# Exposure delay between two wafers fed with gas from the rim

**Conventions.** Two coaxial wafers of radius $R$ face each other across a gap of width $h$. I write $r$ for the distance from the axis, $z$ for the coordinate across the gap, $c(r,t)$ for the number density of the dopant gas and $D_g$ for its diffusivity in the carrier gas. The *exposure* of a point up to time $t$ is $\int_0^t c\,dt'$. The *lost exposure*, divided by the edge density $c_e$, is a time:

$$\Lambda(r)=\int_0^\infty\left[1-\frac{c(r,t)}{c_e}\right]dt .$$

**Premises.** Temperature $T$ and pressure $p$ are uniform and constant, the gas is ideal, and $D_g$ is a constant that does not depend on $h$. There is no forced flow or buoyancy. The wafer faces take up and release no gas, and nothing reacts in the gap. At $t=0$ the gap holds carrier gas alone. From then on the rim $r=R$ is held at $c_e$ over the whole width of the opening.

## Problem 1. Where does the gap width go?

*Derive the equation for $c$ and show that $h$ drops out of it.*

**Solution.** I try a density that depends on $r$ and $t$ alone. It has no gradient along $z$, so it sends no flux into the faces and meets their boundary condition.

First I need the total flux of both gases together. The total density $p/(k_BT)$ is constant, so the total flux has zero divergence. For a radial flux $N$ this means that $rN$ is the same at all $r$. It vanishes on the axis, hence $N=0$: each molecule of dopant gas that moves inward is balanced by a carrier molecule that moves outward. With no total flux, Fick's law for the binary mixture reads

$$J=-D_g\,\frac{\partial c}{\partial r},$$

and dilution is not needed as a further premise.

Now I balance the molecules in a ring between $r$ and $r+\Delta r$:

$$2\pi r\,h\,\Delta r\,\frac{\partial c}{\partial t}=2\pi h\left[rJ(r)-(r+\Delta r)J(r+\Delta r)\right].$$

The volume of the ring and the area through which it is fed both carry one factor $h$. It cancels, and $\Delta r\to0$ gives

$$\frac{\partial c}{\partial t}=\frac{D_g}{r}\frac{\partial}{\partial r}\left(r\frac{\partial c}{\partial r}\right).$$

It remains to exclude a second solution of the diffusion equation that varies along $z$. Let $v$ be the difference of two solutions. It starts at zero, vanishes at the rim and has no normal gradient at the faces. Multiplying its diffusion equation by $v$ and integrating over the gap gives

$$\frac{d}{dt}\int \frac{v^2}{2}\,dV=-D_g\int|\nabla v|^2\,dV\le 0 .$$

An integral that starts at zero, cannot be negative and cannot grow stays at zero. So $v=0$, and the radial solution is the solution for any $h$.

## Problem 2. How does the gap fill?

*Find the missing fraction $u=1-c/c_e$ as a series and show that its time integral is finite.*

**Solution.** The fraction $u$ obeys the same diffusion equation, with $u=1$ at the start and $u=0$ at the rim. I use the scaled time $\theta=D_gt/R^2$. Separation of variables gives the modes $J_0(j_nr/R)\,e^{-j_n^2\theta}$, where $j_n$ is the $n$-th positive zero of the Bessel function $J_0$.

The modes are orthogonal on $0\le x\le1$ with weight $x=r/R$. The two integrals that fix the amplitudes are

$$\int_0^1xJ_0(j_nx)\,dx=\frac{J_1(j_n)}{j_n},\qquad \int_0^1xJ_0^2(j_nx)\,dx=\frac{J_1^2(j_n)}{2}.$$

Their ratio is the amplitude $A_n$, so

$$u(r,t)=\sum_{n=1}^\infty A_n\,J_0\!\left(\frac{j_nr}{R}\right)e^{-j_n^2\theta},\qquad A_n=\frac{2}{j_nJ_1(j_n)} .$$

The first three modes are:

| $n$ | $j_n$ | $A_n$ |
|---|---|---|
| 1 | 2.4048 | 1.602 |
| 2 | 5.5201 | −1.065 |
| 3 | 8.6537 | 0.8514 |

By the maximum principle $0\le u\le1$. For $\theta\ge\theta_0>0$, $|J_0|\le1$ gives

$$u\le e^{-j_1^2(\theta-\theta_0)}\sum_n|A_n|\,e^{-j_n^2\theta_0}.$$

The sum is a finite constant, so $u$ falls at least exponentially after $\theta_0$. Before $\theta_0$ it is at most 1. The integral $\Lambda(r)$ is therefore finite.

On the axis $J_0(0)=1$. Solving $u(0,t)=1/2$ with the first eight terms, I find that the centre reaches half the edge density at $\theta=$ 0.2005. I keep this number for comparison with the delay.

## Problem 3. What is the lost exposure?

*Find $\Lambda(r)$ without summing the series.*

**Solution.** I need one sign first. The function $u(r,t+\delta)$ with $\delta>0$ obeys the same equation and the same rim condition as $u(r,t)$, but it starts from values of at most 1. By comparison $u(r,t+\delta)\le u(r,t)$, so $u$ does not increase with time.

Next I integrate the diffusion equation over the disc inside radius $r$:

$$\frac{\partial}{\partial t}\int_0^r u\,r'\,dr'=D_g\,r\,\frac{\partial u}{\partial r}.$$

The left side is not positive, hence $\partial u/\partial r\le0$. Because this slope has one sign, I may exchange the integrals over time and radius below.

I integrate the balance over all times. The disc integral starts at $r^2/2$ and ends at zero, so

$$-\frac{r^2}{2}=D_g\,r\int_0^\infty\frac{\partial u}{\partial r}\,dt
\quad\Longrightarrow\quad
\int_0^\infty\frac{\partial u}{\partial r}\,dt=-\frac{r}{2D_g}.$$

At the rim $u=0$, so $u(r,t)=-\int_r^R(\partial u/\partial r')\,dr'$. The time integral of this is

$$\boxed{\;\Lambda(r)=\int_r^R\frac{r'}{2D_g}\,dr'=\frac{R^2-r^2}{4D_g}\;},\qquad \Lambda(0)=\frac{R^2}{4D_g}.$$

Neither $h$ nor $c_e$ appears. The mean over the wafer area is

$$\frac{2}{R^2}\int_0^R\Lambda\,r\,dr=\frac{R^2}{8D_g},$$

half the value at the centre.

**Check with the modes.** Each factor $e^{-j_n^2\theta}$ integrates over time to $R^2/(D_gj_n^2)$. The closed form therefore demands

$$\sum_n\frac{A_n}{j_n^2}=\frac14,\qquad \sum_n\frac{4}{j_n^4}=\frac18$$

for the centre and for the mean. The first eight terms give 0.2496 and 0.12498.

**Why the faces must not consume.** Suppose they did, at a rate proportional to the local density. A uniform density $c_e$ has no gradient and brings no flux to the faces, so it could not be the steady state. The missing fraction would tend to a positive limit inside the gap, and its integral over all times would diverge. The finite $\Lambda$ thus rests on the premise of non-consuming faces.

## Problem 4. In what sense is it a delay?

*Express the exposure after a finite time $t$ through $\Lambda$.*

**Solution.** I write $c=c_e(1-u)$ and split the integral of $u$ at $t$:

$$\int_0^tc\,dt'=c_e\left[t-\Lambda(r)+\varepsilon(r,t)\right],\qquad \varepsilon(r,t)=\int_t^\infty u\,dt' .$$

The remainder $\varepsilon$ is positive and tends to zero. The exposure therefore approaches the straight line $c_e(t-\Lambda)$ from above. This line is the exposure of a point that sees nothing until $t=\Lambda$ and the full density afterwards. In this sense $\Lambda$ is the delay.

Termwise integration gives the remainder

$$\varepsilon(r,t)=\frac{R^2}{D_g}\sum_n\frac{A_n}{j_n^2}\,J_0\!\left(\frac{j_nr}{R}\right)e^{-j_n^2D_gt/R^2}.$$

At the rim the exposure is $c_et$. The relative shortfall of an inner point against the rim is thus

$$\frac{\Lambda-\varepsilon}{t}\le\frac{\Lambda}{t}.$$

To keep the shortfall at the centre within a fraction $\eta$, it suffices to choose $t\ge R^2/(4D_g\eta)$.

The delay is not the half-filling time. In the scaled time the delay at the centre is $1/4$, while the half-filling time of Problem 2 is 0.2005. The centre has passed half the edge density before $t=\Lambda(0)$.

## Problem 5. How sharp is the delay?

*Treat $c/c_e$ at a fixed point as a cumulative distribution of delays, and find its standard deviation.*

**Solution.** At a fixed $r<R$ the ratio $c/c_e=1-u$ rises monotonically from 0 to 1, so it qualifies as a cumulative distribution. Integration by parts gives its mean as $\int_0^\infty u\,dt=\Lambda$ and its second moment as

$$M(r)=\int_0^\infty2t\,u\,dt .$$

I multiply the disc balance of Problem 3 by $2t$ and integrate over time. On the left, integration by parts moves the derivative onto $2t$:

$$-2\int_0^r\Lambda\,r'\,dr'=D_g\,r\int_0^\infty2t\,\frac{\partial u}{\partial r}\,dt .$$

With the known $\Lambda$ the left side is $-(2R^2r^2-r^4)/(8D_g)$. I divide by $D_gr$ and integrate from $r$ to $R$, where $M=0$:

$$M(r)=\int_r^R\frac{2R^2r'-r'^3}{8D_g^2}\,dr'=\frac{(R^2-r^2)(3R^2-r^2)}{32D_g^2}.$$

Subtracting $\Lambda^2$ leaves the variance

$$\sigma^2(r)=\frac{R^4-r^4}{32D_g^2},\qquad \sigma(0)=\frac{R^2}{\sqrt{32}\,D_g}=\frac{\Lambda(0)}{\sqrt2}.$$

The gas does not arrive at the centre as a sharp front: the spread of the delay is the delay itself divided by $\sqrt2$.

## Problem 6. What if the edge is not a perfect step?

*(a) Let the edge density rise as $c_ef(t)$, with $f$ monotonic, $0\le f\le1$, $f\to1$ and $\int_0^\infty(1-f)\,dt$ finite. (b) Let a perfect step be ended at $t_s$ by setting the edge density to zero. Find the lost exposure in (a) and the total exposure in (b).*

**Solution (a).** I keep $u=1-c/c_e$ with the constant final value $c_e$. The rim value is now $1-f(t)$, which does not increase. The comparison of Problem 3 still holds, so $u$ does not increase with time and $\partial u/\partial r\le0$. Since $f\to1$, the fraction $u$ still tends to zero everywhere, and the disc balance gives the same integrated slope $-r/(2D_g)$. The change is confined to the rim term:

$$\Lambda_f(r)=\int_0^\infty(1-f)\,dt+\frac{R^2-r^2}{4D_g}.$$

The delay of the supply and the delay of the gap add. For $f=1-e^{-t/t_e}$ the first term is $t_e$.

A Laplace transform with variable $\lambda$ confirms this case. The transform of $u$ is

$$\hat u(r,\lambda)=\frac1\lambda\left[1-\frac{1}{1+\lambda t_e}\,\frac{I_0\!\left(r\sqrt{\lambda/D_g}\right)}{I_0\!\left(R\sqrt{\lambda/D_g}\right)}\right],$$

with the modified Bessel function $I_0(y)=1+y^2/4+\dots$ Its limit for $\lambda\to0$ is the time integral of $u$, and the expansion gives $t_e+(R^2-r^2)/(4D_g)$.

**Solution (b).** The equation is linear, so I subtract a second step that starts at $t_s$. The first step, followed up to a late time $t$, contributes $c_e(t-\Lambda)$. The second takes away $c_e(t-t_s-\Lambda)$. The remainders vanish as $t\to\infty$, and

$$\int_0^\infty c\,dt=c_et_s\quad\text{at every }r .$$

The exposure that the centre lacks at $t_s$ is returned while the gap empties. The lack is lasting if the exposure is stopped at $t_s$ everywhere at once, and it is made good if the gas leaves by diffusion through the rim.

## Problem 7. Diborane in nitrogen between 100 mm wafers

*A gap between wafers of 100 mm diameter is filled with nitrogen at 1 atm and 300 K. At $t=0$ the gas at the rim is switched to 1 % B$_2$H$_6$ in nitrogen by mole, for a step of 240 s. Find the delays, the exposure at the end of the step, and the effect of widening the gap from 3 mm to 6 mm.*

**Solution.** I treat the gap as a model that obeys the premises at the top: the diborane neither decomposes nor sticks to the wafers. For its diffusivity in nitrogen I use the assumed value $D_g=$ 0.14 cm²/s. The times below are therefore results of the model.

**Delay.** The radius is 50 mm, and the centre has

$$\Lambda(0)=\frac{R^2}{4D_g},$$

which is 44.6 s. The mean over the wafer is 22.3 s. The centre reaches half the edge density after 35.8 s.

**Exposure in the step.** I divide the exposure at $t_s$ by $c_e$, so that it is a time, and evaluate $t_s-\Lambda+\varepsilon$ with eight terms for $\varepsilon$:

| Position | $\Lambda$ (s) | $\sigma$ (s) | Exposure$/c_e$ (s) |
|---|---|---|---|
| $r=0$ | 44.6 | 31.6 | 195.4 |
| $r=R/2$ | 33.5 | 30.6 | 206.5 |
| $r=R$ | 0 | 0 | 240 |

At the centre the remainder $\varepsilon$ is 0.021 s, less than a thousandth of the delay. The centre has received 81.4 % of the exposure of the rim.

Exposure$/c_e$ up to time $t$ is plotted for the rim and the centre, with $R=$ 50 mm and $D_g=$ 0.14 cm²/s held fixed, beside that of a point that sees nothing until $\Lambda(0)=$ 44.6 s and the full density afterwards. The centre gathers exposure before $\Lambda(0)$, and its curve then approaches the delayed line from above. At late times it runs parallel to the line of the rim, lower by $\Lambda(0)$.

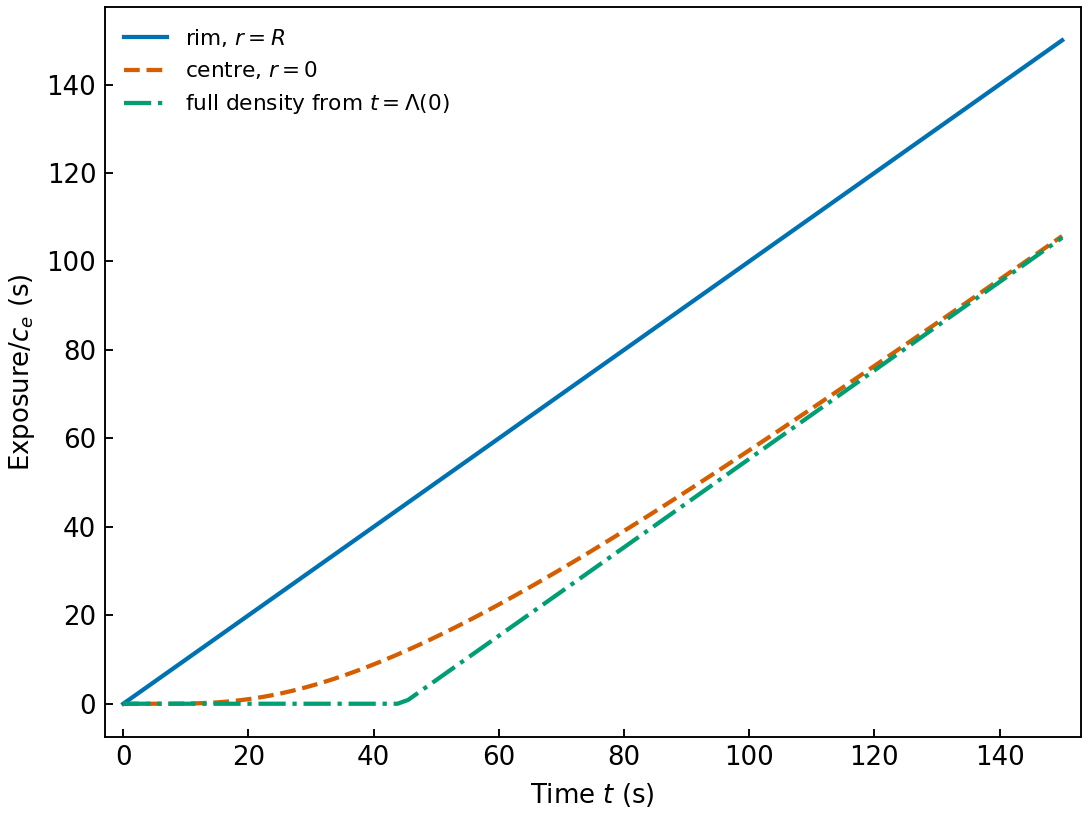

**In terms of molecules.** The ideal gas law gives the edge density $c_e=x\,p/(k_BT)$, with $x$ the mole fraction of diborane. It is 2.45 × 10¹⁷ cm⁻³. The lost exposure at the centre, counted over all times, is $c_e\Lambda(0)=$ 1.09 × 10¹⁹ s cm⁻³.

**Gap width.** The filled gap holds $c_e\pi R^2h$ molecules of diborane:

| $h$ (mm) | Molecules in the filled gap | $\Lambda(0)$ (s) |
|---|---|---|
| 3 | 5.76 × 10¹⁸ | 44.6 |
| 6 | 1.15 × 10¹⁹ | 44.6 |

The wider gap needs twice the gas and takes it in through twice the opening. By Problem 1 the density follows the same course in both.

**A slower supply.** If the edge density rises exponentially with an assumed time constant of 5 s, Problem 6 adds this time to the delay at each radius. The centre then loses 49.6 s in place of 44.6 s.

**Choice of the step.** With a perfect step at the rim, a shortfall of at most 5 % at the centre is ensured by

$$t_s\ge\frac{R^2}{4D_g\eta},$$

which is 893 s. If instead the step of 240 s is ended by setting the edge density to zero and the gap is left to empty through the rim, the total exposure becomes $c_et_s$ at every radius. The centre then regains the 44.6 s that it lacked at the end of the step.